# The Bohm speed when the electrons are not Maxwellian

A global model of an electropositive discharge needs the speed at which ions leave through the sheath edge. These six problems derive the marginal (Bohm) speed for a family of electron energy distributions, assume that ions leave at that speed, and apply it to an argon plasma. At each **Predict** line, cover what follows and commit to an answer first.

**Conventions.** The elementary charge is $e>0$. Electron kinetic energy is $eE$, so $E$ is in volts. The electron energy probability function $f(E)$ is defined by

$$n=\int_0^\infty E^{1/2}f(E)\,dE ,$$

where $n$ is the electron density. For an isotropic distribution, $f$ is proportional to the density of electrons in velocity space. The family studied is

$$f(E)=A\,e^{-cE^x},\qquad A>0,\ c>0,\ x>0 .$$

The case $x=1$ is Maxwellian and $x=2$ is the Druyvesteyn form. Angle brackets denote averages over the electrons at the sheath edge:

$$\langle g\rangle=\frac{1}{n}\int_0^\infty g(E)\,E^{1/2}f(E)\,dE .$$

**Premises.** The sheath is planar and its potential is static. Ions are singly charged, cold and collisionless in the sheath, with mass $M$, and none are created there. Electrons are collisionless in the sheath, isotropic at its edge, and all reflected before they reach the wall. At the edge the electron and ion densities are both $n_s$.

## Problem 1: One integral for every average

Find

$$I_p=\int_0^\infty E^{p}f(E)\,dE,\qquad p>-1,$$

and use it to express the mean energy $\langle E\rangle$ through $c$ and $x$.

**Predict:** which substitution turns the exponential into $e^{-y}$, and which special function must then appear?

### Solution

Set $y=cE^x$. Then

$$E=c^{-1/x}y^{1/x},\qquad dE=\frac{1}{x}c^{-1/x}y^{1/x-1}\,dy .$$

The integral becomes

$$I_p=\frac{A}{x}\,c^{-(p+1)/x}\int_0^\infty y^{(p+1)/x-1}e^{-y}\,dy
=\frac{A}{x}\,c^{-(p+1)/x}\,\Gamma\!\left(\frac{p+1}{x}\right).$$

The condition $p>-1$ makes it converge at $E=0$. The density is $I_{1/2}$, and the mean energy is

$$\langle E\rangle=\frac{I_{3/2}}{I_{1/2}}
=c^{-1/x}\,\frac{\Gamma\!\left(\frac{5}{2x}\right)}{\Gamma\!\left(\frac{3}{2x}\right)} .$$

The amplitude $A$ has cancelled. The quantity $c^{-1/x}$ is a voltage, and it sets the energy scale of the distribution.

## Problem 2: How fast do the electrons thin out?

Let $V\ge 0$ be the retarding potential inside the sheath: the electric potential is $-V$, with $V=0$ at the edge. Find the electron density $n_e(V)$ and its slope at $V=0$.

**Predict:** which electrons should control the initial slope, the slow ones or the fast ones?

### Solution

An electron with kinetic energy $eE$ at potential $-V$ had kinetic energy $e(E+V)$ at the edge. By Liouville's theorem, the density in phase space is constant along a collisionless trajectory. Because all electrons are reflected, both the outgoing and the returning trajectories trace back to the edge. The local probability function is therefore $f(E+V)$, and

$$n_e(V)=\int_0^\infty E^{1/2}f(E+V)\,dE .$$

Differentiate with respect to $V$ and set $V=0$:

$$\left.\frac{dn_e}{dV}\right|_0=\int_0^\infty E^{1/2}f'(E)\,dE .$$

Now integrate by parts. The boundary term $E^{1/2}f(E)$ vanishes at zero and at infinity, which leaves

$$\left.\frac{dn_e}{dV}\right|_0=-\frac12\int_0^\infty E^{-1/2}f(E)\,dE .$$

Since $E^{-1/2}=E^{1/2}/E$, this is an average of the inverse energy:

$$-\frac{1}{n_s}\left.\frac{dn_e}{dV}\right|_0=\frac12\left\langle\frac1E\right\rangle .$$

Each electron enters with weight $1/E$, so slow electrons count most. That settles the prediction.

## Problem 3: The marginal ion speed

Ions cross the sheath edge at speed $u_s$. Find the ion density near the edge, insert both densities into Poisson's equation, and identify the speed below which $V$ cannot grow monotonically from the edge in the linearised problem. This marginal speed is the Bohm speed $u_B$.

**Predict:** both densities fall as $V$ increases. Which one must fall faster if positive space charge is to build up?

### Solution

Energy conservation gives the ion speed $u$ at potential $-V$:

$$\frac12Mu^2=\frac12Mu_s^2+eV .$$

Flux conservation, $n_iu=n_su_s$, gives the density:

$$n_i(V)=n_s\left(1+\frac{2eV}{Mu_s^2}\right)^{-1/2},
\qquad
\left.\frac{dn_i}{dV}\right|_0=-\frac{e\,n_s}{Mu_s^2} .$$

Let $z$ be the distance into the sheath. Since the electric potential is $-V$, Poisson's equation reads

$$\varepsilon_0\frac{d^2V}{dz^2}=e\,(n_i-n_e) .$$

The densities are equal at $V=0$, so the first nonzero terms on the right are linear in $V$:

$$\varepsilon_0\frac{d^2V}{dz^2}
=e\,n_s\left[\frac12\left\langle\frac1E\right\rangle-\frac{e}{Mu_s^2}\right]V .$$

If the bracket is negative, the solutions are sinusoidal and $V$ oscillates. If it is positive, there is an exponentially growing solution. The electron density must then fall faster than the ion density. The boundary between the two cases is where the bracket vanishes:

$$u_B^2=\frac{2e}{M\,\langle 1/E\rangle} .$$

Rearranged, this says

$$\frac{Mu_B^2}{2e}=\frac{1}{\langle 1/E\rangle} .$$

At the Bohm speed, the ion's directed energy in volts equals the harmonic mean of the electron energy. So far the shape of $f$ has entered through $\langle1/E\rangle$ alone.

## Problem 4: Put in the distribution

Evaluate $u_B$ for $f=A\,e^{-cE^x}$ and eliminate $c$ in favour of $\langle E\rangle$. Check the Maxwellian case.

**Predict:** after $c$ is eliminated, how must $u_B^2$ depend on $\langle E\rangle$ at fixed $x$?

### Solution

Problem 1 supplies both integrals in the inverse-energy average:

$$\left\langle\frac1E\right\rangle=\frac{I_{-1/2}}{I_{1/2}}
=c^{1/x}\,\frac{\Gamma\!\left(\frac{1}{2x}\right)}{\Gamma\!\left(\frac{3}{2x}\right)} .$$

Hence

$$u_B^2=\frac{2e}{M}\,c^{-1/x}\,
\frac{\Gamma\!\left(\frac{3}{2x}\right)}{\Gamma\!\left(\frac{1}{2x}\right)} .$$

The mean-energy formula, solved for the scale, is

$$c^{-1/x}=\langle E\rangle\,
\frac{\Gamma\!\left(\frac{3}{2x}\right)}{\Gamma\!\left(\frac{5}{2x}\right)} .$$

Substitution gives the result:

$$\boxed{\,u_B^2=\frac{2e\langle E\rangle}{M}\,G(x),\qquad
G(x)=\frac{\Gamma\!\left(\frac{3}{2x}\right)^2}
{\Gamma\!\left(\frac{1}{2x}\right)\Gamma\!\left(\frac{5}{2x}\right)}\,}$$

At fixed $x$, $u_B^2$ is proportional to $\langle E\rangle$. The shape enters through the pure number $G(x)$, which is the harmonic mean energy divided by the arithmetic mean energy.

For $x=1$, use $\Gamma(3/2)=\frac12\sqrt\pi$, $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(5/2)=\frac34\sqrt\pi$:

$$G(1)=\frac{\pi/4}{3\pi/4}=\frac13,
\qquad u_B^2=\frac{2e\langle E\rangle}{3M} .$$

A Maxwellian with temperature $T_e$ in volts has $\langle E\rangle=\frac32T_e$. The formula then becomes $u_B^2=eT_e/M$.

## Problem 5: Which way does the shape push the speed?

Hold $\langle E\rangle$ and $M$ fixed. Show that $u_B$ increases with $x$, and find its limit as $x\to\infty$.

**Predict:** a larger $x$ gives a flatter top and a steeper tail. Will the harmonic mean energy move towards the arithmetic mean or away from it?

### Solution

Put $s=1/(2x)$ and take the logarithm:

$$\ln G=2\ln\Gamma(3s)-\ln\Gamma(s)-\ln\Gamma(5s) .$$

With the digamma function $\psi=\Gamma'/\Gamma$ and the abbreviation $h(t)=t\,\psi(t)$, the derivative is

$$\frac{d\ln G}{ds}=6\psi(3s)-\psi(s)-5\psi(5s)
=\frac{2h(3s)-h(s)-h(5s)}{s} .$$

**Predict:** the point $3s$ lies midway between $s$ and $5s$. What property of $h$ would fix the sign?

Convexity would. To test for it, use the series

$$\psi'(t)=\sum_{k=0}^\infty\frac{1}{(t+k)^2},\qquad
\psi''(t)=-2\sum_{k=0}^\infty\frac{1}{(t+k)^3},\qquad t>0 .$$

They give

$$h''(t)=2\psi'(t)+t\,\psi''(t)
=\sum_{k=0}^\infty\left[\frac{2}{(t+k)^2}-\frac{2t}{(t+k)^3}\right]
=\sum_{k=1}^\infty\frac{2k}{(t+k)^3}>0 .$$

So $h$ is strictly convex, and its value at the midpoint lies below the average of its end values:

$$h(3s)<\frac{h(s)+h(5s)}{2} .$$

Therefore $d\ln G/ds<0$. Since $s$ decreases as $x$ increases, $G$ increases with $x$, and so does $u_B$.

For the limit, write $\Gamma(z)=\Gamma(1+z)/z$ in each factor:

$$G=\frac59\,\frac{\Gamma(1+3s)^2}{\Gamma(1+s)\,\Gamma(1+5s)}
\longrightarrow\frac59\qquad(s\to0) .$$

A direct calculation confirms this. As $x\to\infty$ at fixed mean energy, $f$ becomes constant up to a cut-off $E_0$ and zero above it. For that shape,

$$\langle E\rangle=\frac35E_0,\qquad
\left\langle\frac1E\right\rangle=\frac{3}{E_0},\qquad
\frac{1}{\langle E\rangle\langle1/E\rangle}=\frac59 .$$

For every $x\ge1$ we thus have $\frac13\le G(x)<\frac59$. Relative to a Maxwellian of equal mean energy, the Bohm speed is larger by a factor $\sqrt{3G(x)}$, which stays below $\sqrt{5/3}$. The harmonic mean moves towards the arithmetic mean as $x$ grows.

The increase of $u_B$ with $x$ towards its limit is plotted here as the ratio $\sqrt{3G(x)}$ to the Maxwellian Bohm speed, with $\langle E\rangle$ and $M$ held fixed. The curve passes through 1 at $x=1$, keeps rising, and levels off just below $\sqrt{5/3}$.

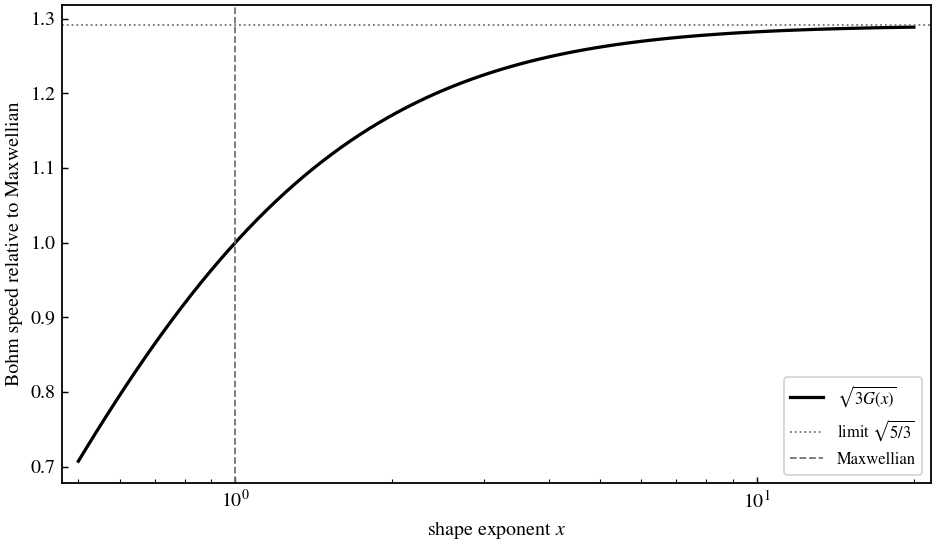

## Problem 6: A Druyvesteyn argon capacitive plasma

A capacitive argon plasma has $x=2$ and $\langle E\rangle=$ 5 V at the sheath edge. Take the ion mass as 39.95 amu and keep the static-sheath premise. Assume that the ions cross the sheath edge at the Bohm speed, $u_s=u_B$. Find:

1. the Bohm speed;
2. the temperature of a Maxwellian that would have the same Bohm speed;
3. the ion current density at the wall for an assumed edge density of 10¹⁶ m$^{-3}$.

Compare each result with a Maxwellian of the same mean energy.

**Predict:** before calculating, use Problem 5 to decide which plasma sends ions out faster, and give an upper bound on the ratio of speeds.

### Solution

**The shape factor.** For $x=2$ the arguments of the gamma functions are $3/4$, $1/4$ and $5/4$. Since $\Gamma(5/4)=\frac14\Gamma(1/4)$,

$$G(2)=\frac{\Gamma(3/4)^2}{\Gamma(1/4)\,\Gamma(5/4)}
=4\left[\frac{\Gamma(3/4)}{\Gamma(1/4)}\right]^2 .$$

Its value is 0.4569, compared with $G(1)=1/3$.

**The Bohm speed.** The boxed formula becomes

$$u_B=\left[\frac{2e\langle E\rangle\,G(2)}{M}\right]^{1/2} ,$$

which gives 3320 m/s. The ion's directed energy at the edge is $\langle E\rangle G(2)$ in volts, or 2.28 eV.

**The equivalent temperature.** A Maxwellian has $u_B^2=eT_e/M$. Equal Bohm speeds therefore require

$$T_{\rm eq}=\frac{Mu_B^2}{e}=2\langle E\rangle\,G(2) ,$$

which is 4.57 V. Using $\frac23\langle E\rangle$ instead would give 3.33 V, the value for the Maxwellian of equal mean energy.

**Predict:** what happens to the ion flux between the sheath edge and the wall?

It stays constant, because the sheath is planar and contains no ion source. The current density at the wall is therefore the edge value,

$$J_i=e\,n_su_B .$$

The comparison at equal mean energy and equal edge density is:

| Quantity | Druyvesteyn, $x=2$ | Maxwellian, $x=1$ |
|---|---:|---:|
| Shape factor $G$ | 0.4569 | 0.3333 |
| $Mu_B^2/e$ (V) | 4.57 | 3.33 |
| Bohm speed (m/s) | 3320 | 2840 |
| Ion current density (A/m²) | 5.32 | 4.55 |

The current densities rest on the assumed edge density and belong to this model plasma. Their ratio does not depend on that density:

$$\frac{J_i(x=2)}{J_i(x=1)}=\frac{u_B(x=2)}{u_B(x=1)}=\sqrt{3G(2)} .$$

This ratio is 1.171, below the bound $\sqrt{5/3}$ from Problem 5.

**Into the global model.** Let ions be lost through a total sheath-edge area $S$ with uniform $n_s$, and let there be no other ion loss. In steady state the total ionisation rate in the plasma, in ions per second, must equal

$$n_su_BS .$$

At the same $n_s$, $S$ and mean electron energy, the Druyvesteyn plasma therefore needs a total ionisation rate 17.1 % higher than the Maxwellian one to replace the ions it loses.